# One electron finds its site

Let's follow a single spin-up electron. It has two sites to live on, hopping $t$ between them, and one spin-down companion that repels it with energy $U$ when they share a site. We treat this in mean field: each electron feels only the other's average density $n_{i\sigma}$ on site $i$. At every step, both densities are recomputed from the previous ones, without damping.

At $U=4t$, our electron starts with a slight preference for site 1, and its companion has an equal preference for site 2. Find "step 0" in panel (a). The dotted site-1 level is already a little below the dashed site-2 level, and the electron responds.

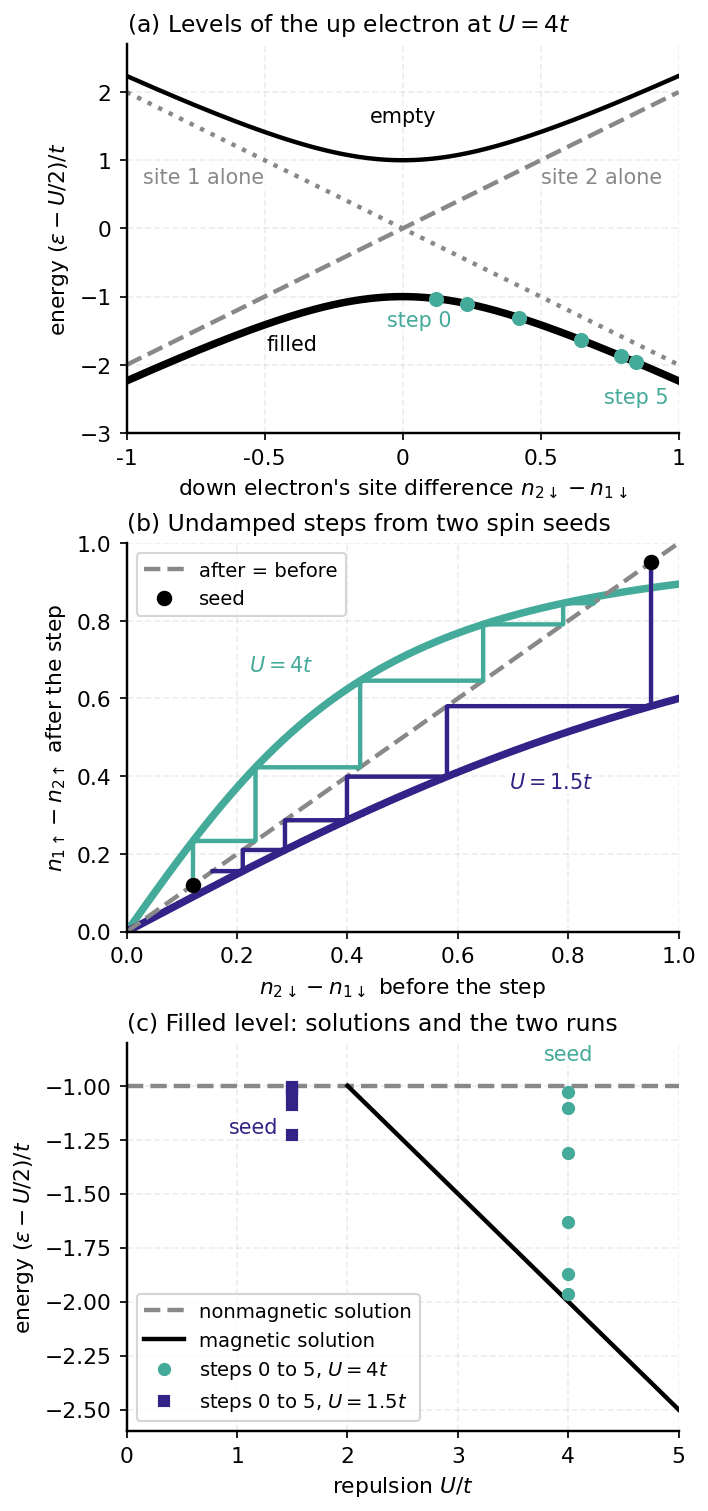

## The slope tells us where it sits

How strongly does it respond? Stay on the thick black curve. Moving the companion towards site 2 lowers site 1 and raises site 2, so the filled level shifts according to where our electron is. Its slope in panel (a) is therefore $-2(n_{1\uparrow}-n_{2\uparrow})$ at this $U$.

Try it between the third and fifth teal dots. The level drops from about $-1.31$ to $-1.87$ while the companion's difference grows from 0.42 to 0.79. That is a slope of about $-1.5$, so our electron's own difference is about 0.76. Now go to panel (b), find 0.6 on the horizontal axis, and go up to the teal curve. The height there is the same quantity, so the bend in (a) has become the response in (b).

Now climb the teal staircase. Each vertical move is our electron's response; each horizontal move hands the mirrored preference to its companion. The climb ends where the teal curve meets the dashed diagonal. Read off that difference: it is how far our electron finally separates from its companion.

Repeat the experiment at $U=1.5t$, starting almost completely separated. Follow the dark blue staircase down. Near the origin each response is only $U/2t=0.75$ of the preference that caused it, so the separation dies out. The balance tips at $U=2t$, where the black line in panel (c) begins.

## What the final level costs

Follow that black line to $U=4t$, where the teal dots are heading. Read the energy and add back the $U/2$ that the axis subtracts. Do the same at $U=5t$.

Both times, $\varepsilon=0$. In the magnetic solution our electron gains $2t^2/U$ by hopping and pays exactly $2t^2/U$ in repulsion. Stronger repulsion shrinks both terms together, and its level stays put.

The exact ground state of this model is a singlet, with no spin moment on either site. Mean field has given our electron a fixed address to imitate something subtler: two electrons avoiding each other, with neither site reserved for either spin.